# Logarithmic conductance of narrow rough-edged ribbons

## Question

A carbon ribbon of width $W$ carries current along its length in many transverse modes. A mode at angle $\theta$ to the ribbon axis has the mean free path $\lambda(\theta)$ given by

$$\frac{1}{\lambda(\theta)}=\frac{1}{\lambda_0}+\frac{P}{W}\tan\theta ,\qquad 0\le\theta<\frac{\pi}{2}.$$

Here $\lambda_0$ describes scattering inside the ribbon, and $P$ is the weight of one edge visit, with $0<P\le1$. Show by two methods that for $W\ll P\lambda_0$ the mode-averaged mean free path is, to leading order in $W/(P\lambda_0)$,

$$\boxed{\;\bar\lambda\simeq\frac{W}{P}\left[\ln\frac{2P\lambda_0}{W}-1\right]\;}$$

Evaluate it for a ribbon of width 100 nm at 77 K with $\lambda_0=$ 10 µm, and find the conductance of a long ribbon.

## Common starting point

**Edge term.** A carrier that crosses the width at angle $\theta$ advances by $W/\tan\theta$ along the axis. It therefore meets an edge $\tan\theta/W$ times per unit length. Each visit adds $P$ to the count of scattering events, which gives the second term of the stated law. All mean free paths are measured along the axis.

**Average over modes.** Let the transverse wavenumbers be evenly spaced by $\pi/W$, and let $k_F$ be the Fermi wavenumber. Then $s=\sin\theta$, the ratio of transverse wavenumber to $k_F$, is evenly spaced between 0 and 1. With $N$ open modes of equal weight, the limit $N\to\infty$ at fixed $\lambda_0$, $P$ and $W$ gives

$$\bar\lambda=\frac1N\sum_{n=1}^{N}\lambda(\theta_n)\;\longrightarrow\;\int_0^1\lambda\,ds=\int_0^{\pi/2}\lambda(\theta)\cos\theta\,d\theta .$$

The average is uniform in $\sin\theta$, not in $\theta$. Define

$$\beta=\frac{P\lambda_0}{W}.$$

The narrow-ribbon condition is $\beta\gg1$.

## First derivation: closed integral, then expansion

**Step 1. Reduce the integral.** Insert $\lambda(\theta)=\lambda_0/(1+\beta\tan\theta)$ and multiply numerator and denominator by $\cos\theta$:

$$\frac{\bar\lambda}{\lambda_0}=J(\beta)=\int_0^{\pi/2}\frac{\cos^2\theta}{\cos\theta+\beta\sin\theta}\,d\theta .$$

**Step 2. Shift the angle.** Let $\tan\varphi=\beta$ and $r=\sqrt{1+\beta^2}$, so that $\cos\varphi=1/r$ and $\sin\varphi=\beta/r$. The denominator becomes $r\cos(\theta-\varphi)$. With $u=\theta-\varphi$,

$$J=\frac1r\int_{-\varphi}^{\pi/2-\varphi}\frac{\cos^2(u+\varphi)}{\cos u}\,du .$$

Expanding the square and using $\sin^2u=1-\cos^2u$ gives

$$\frac{\cos^2(u+\varphi)}{\cos u}=\cos(u+2\varphi)+\frac{\sin^2\varphi}{\cos u}.$$

**Step 3. Integrate.** An antiderivative is

$$\sin(u+2\varphi)+\sin^2\varphi\,\ln\frac{1+\sin u}{\cos u}.$$

Between the limits, the first term contributes

$$\sin\!\left(\tfrac{\pi}{2}+\varphi\right)-\sin\varphi=\cos\varphi-\sin\varphi=\frac{1-\beta}{r}.$$

The logarithm contributes

$$\ln\frac{1+\cos\varphi}{\sin\varphi}-\ln\frac{1-\sin\varphi}{\cos\varphi}
=\ln\frac{1+\cos\varphi}{\sin\varphi}+\ln\frac{1+\sin\varphi}{\cos\varphi}
=\ln\frac{r+1}{\beta}+\ln(r+\beta).$$

These two logarithms are $\operatorname{arsinh}(1/\beta)$ and $\operatorname{arsinh}\beta$. Hence, for every $\beta>0$,

$$J(\beta)=\frac{1-\beta}{1+\beta^2}+\frac{\beta^2}{(1+\beta^2)^{3/2}}\left[\operatorname{arsinh}\beta+\operatorname{arsinh}\frac1\beta\right].$$

**Step 4. Expand for large $\beta$.** The pieces are

$$\frac{1-\beta}{1+\beta^2}=-\frac1\beta+\frac1{\beta^2}+O(\beta^{-3}),\qquad
\frac{\beta^2}{(1+\beta^2)^{3/2}}=\frac1\beta+O(\beta^{-3}),$$

$$\operatorname{arsinh}\beta=\ln(2\beta)+O(\beta^{-2}),\qquad
\operatorname{arsinh}\frac1\beta=\frac1\beta+O(\beta^{-3}).$$

Collecting terms,

$$J(\beta)=\frac1\beta\left[\ln(2\beta)-1+\frac2\beta+O\!\left(\frac{\ln\beta}{\beta^2}\right)\right].$$

Since $\lambda_0/\beta=W/P$, the first two terms in the bracket are the required result. The leading order thus includes the constant $-1$ beside the logarithm, and the first omitted term in the bracket is $2/\beta$.

## Second derivation: survival along the ribbon

**Step 1. Write each mean free path as a survival integral.** For any positive $\lambda$,

$$\lambda=\int_0^\infty e^{-x/\lambda}\,dx .$$

If $1/\lambda$ is read as an event rate per unit length, the integrand is the probability of travelling a distance $x$ without an event. Put $t=\tan\theta$ and $\xi=Px/W$. Then

$$\frac{x}{\lambda}=\frac{\xi}{\beta}+\xi t,\qquad \cos\theta\,d\theta=h(t)\,dt,\qquad h(t)=(1+t^2)^{-3/2}.$$

The integrand is positive, so the order of integration may be exchanged:

$$\bar\lambda=\frac WP\int_0^\infty e^{-\xi/\beta}S(\xi)\,d\xi,\qquad S(\xi)=\int_0^\infty h(t)e^{-\xi t}\,dt .$$

$S$ is the mode-averaged survival against edge events alone.

**Step 2. Use the accumulated survival.** Let $C(\xi)=\int_0^\xi S(\xi')\,d\xi'$. Since $0<S\le1$, we have $C(\xi)\le\xi$, and the boundary terms of an integration by parts vanish. With $v=\xi/\beta$,

$$\frac{P\bar\lambda}{W}=\int_0^\infty e^{-v}\,C(\beta v)\,dv .$$

**Step 3. Separate the logarithm in $C$.** Integrating $S$ over $\xi$ gives

$$C(\xi)=\int_0^\infty\frac{1-e^{-\xi t}}{t}\,h(t)\,dt .$$

Use the identity, with Euler's constant $\gamma$,

$$\int_0^z\frac{1-e^{-q}}{q}\,dq=\ln z+\gamma+E_1(z),\qquad E_1(z)=\int_z^\infty\frac{e^{-q}}{q}\,dq .$$

Integrate $C$ by parts in $t$. The boundary terms vanish, and $\int_0^\infty[-h'(t)]\,dt=h(0)=1$. Therefore

$$C(\xi)=\ln\xi+\gamma+c+\rho(\xi),$$

$$c=\int_0^\infty[-h'(t)]\ln t\,dt,\qquad \rho(\xi)=\int_0^\infty[-h'(t)]\,E_1(\xi t)\,dt,\qquad -h'(t)=\frac{3t}{(1+t^2)^{5/2}} .$$

**Step 4. Find the constant.** Let $y=(1+t^2)^{-1/2}$. Then $h=y^3$ and $t^2=(1-y^2)/y^2$, so

$$c=\frac32\int_0^1y^2\left[\ln(1-y)+\ln(1+y)-2\ln y\right]dy .$$

The three integrals needed are

$$\int_0^1y^2\ln(1-y)\,dy=-\frac{11}{18},\quad
\int_0^1y^2\ln(1+y)\,dy=\frac23\ln2-\frac5{18},\quad
\int_0^1y^2\ln y\,dy=-\frac19 .$$

Thus

$$c=\frac32\left(\frac23\ln2-\frac{16}{18}+\frac29\right)=\ln2-1 .$$

**Step 5. Average over $v$.** Because $\int_0^\infty e^{-v}\ln v\,dv=-\gamma$, Euler's constant cancels:

$$\frac{P\bar\lambda}{W}=\ln\beta-\gamma+\gamma+\ln2-1+\delta=\ln(2\beta)-1+\delta,$$

where $\delta=\int_0^\infty e^{-v}\rho(\beta v)\,dv$.

**Step 6. Bound the remainder.** The function $\rho$ is positive. Replacing $e^{-v}$ by 1 and using $\int_0^\infty E_1(\xi t)\,d\xi=1/t$,

$$0<\delta<\frac1\beta\int_0^\infty\rho(\xi)\,d\xi=\frac1\beta\int_0^\infty\frac{3\,dt}{(1+t^2)^{5/2}}=\frac2\beta .$$

The last integral equals $3\int_0^{\pi/2}\cos^3\theta\,d\theta=2$. As $\beta\to\infty$ the remainder vanishes, and the required result follows.

## Numerical answer

Take an assumed edge weight $P=$ 0.2. The given $\lambda_0$ applies at 77 K; temperature enters the calculation through this value. Then $\beta=$ 20 and $W/P=$ 0.500 µm.

| Evaluation | $\bar\lambda$ (µm) |
|---|---|
| Logarithmic result | 1.34 |
| Closed integral | 1.39 |

The logarithmic result lies below the closed integral by 3.2 %. The logarithmic result is smaller than $\lambda_0$ by a factor of 7.44. Raising $\lambda_0$ tenfold at fixed $P$ and $W$ adds $(W/P)\ln10=$ 1.15 µm to it.

The scaled mean free path $P\bar\lambda/W$ is plotted against $\beta$ for the closed integral and for the logarithmic result; in this scaling both depend on $\beta$ alone. The logarithmic result is a straight line on the logarithmic $\beta$ axis, and the closed integral approaches it from above as $\beta$ grows. The vertical line marks the ribbon evaluated here, at $\beta=$ 20.

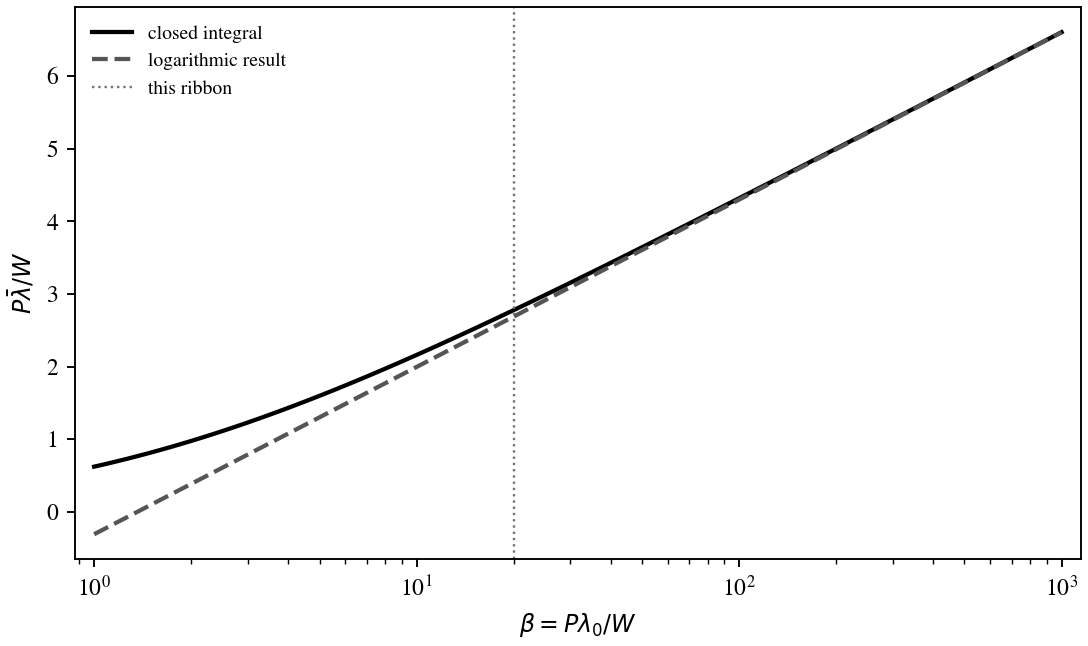

**Check of the many-mode limit.** Take a model ribbon with an assumed $N=$ 32 open modes per spin and valley, and assumed transverse wavenumbers $(n-\tfrac12)\pi/W$. Choose $k_F=N\pi/W=$ 1.01 nm⁻¹, so that $\sin\theta_n=(n-\tfrac12)/N$. The direct sum gives $\bar\lambda=$ 1.38 µm, which differs from the closed integral by 0.53 %.

**Conductance.** Let the modes contribute independently, with transmission $\lambda_n/(\lambda_n+L)$ at the Fermi energy, where $\lambda_n=\lambda(\theta_n)$ and $L$ is the ribbon length. With degeneracy $g$ for spin and valley,

$$G=\frac{ge^2}{h_{\mathrm P}}\sum_{n=1}^{N}\frac{\lambda_n}{\lambda_n+L},$$

where $e$ is the elementary charge and $h_{\mathrm P}$ is Planck's constant. For $L\gg\lambda_0$ each transmission becomes $\lambda_n/L$. Using $N=k_FW/\pi$,

$$G\simeq\frac{ge^2}{h_{\mathrm P}}\frac{N\bar\lambda}{L}
\simeq\frac{ge^2}{h_{\mathrm P}}\frac{k_FW^2}{\pi PL}\left[\ln\frac{2P\lambda_0}{W}-1\right].$$

For an assumed degeneracy $g=$ 4 and an assumed length $L=$ 1 mm, this gives $G=$ 6.67 × 10⁻⁶ S. The direct sum of the transmissions gives 6.83 × 10⁻⁶ S, which differs from the formula by 2.4 %. These are results of the model ribbon.

## What each route assumes

**Both routes** assume the stated law for $1/\lambda(\theta)$, with $\lambda_0$ and $P$ independent of angle. They also assume equally weighted modes, evenly spaced in $\sin\theta$, and take $N\to\infty$ before $\beta\to\infty$. This order matters: grazing modes with $\tan\theta\lesssim1/\beta$ occupy a range of about $1/\beta$ in $\sin\theta$. Resolving that range requires about $N/\beta$ to be large.

**The first route** uses the explicit antiderivative of the angular integral. Its closed form assumes $\beta>0$; the condition $\beta\gg1$ enters in Step 4, where the closed form is expanded.

**The second route** uses exponential survival with additive rates and the exchange of two positive integrals. It does not use the closed angular integral. The condition $\beta\gg1$ enters when $\delta$ is dropped, and the bound $0<\delta<2/\beta$ holds for every $\beta>0$.

**The conductance formula** adds three premises: independent mode transmissions, evaluation at the Fermi energy, and $L\gg\lambda_0$. Neither derivation of $\bar\lambda$ needs them.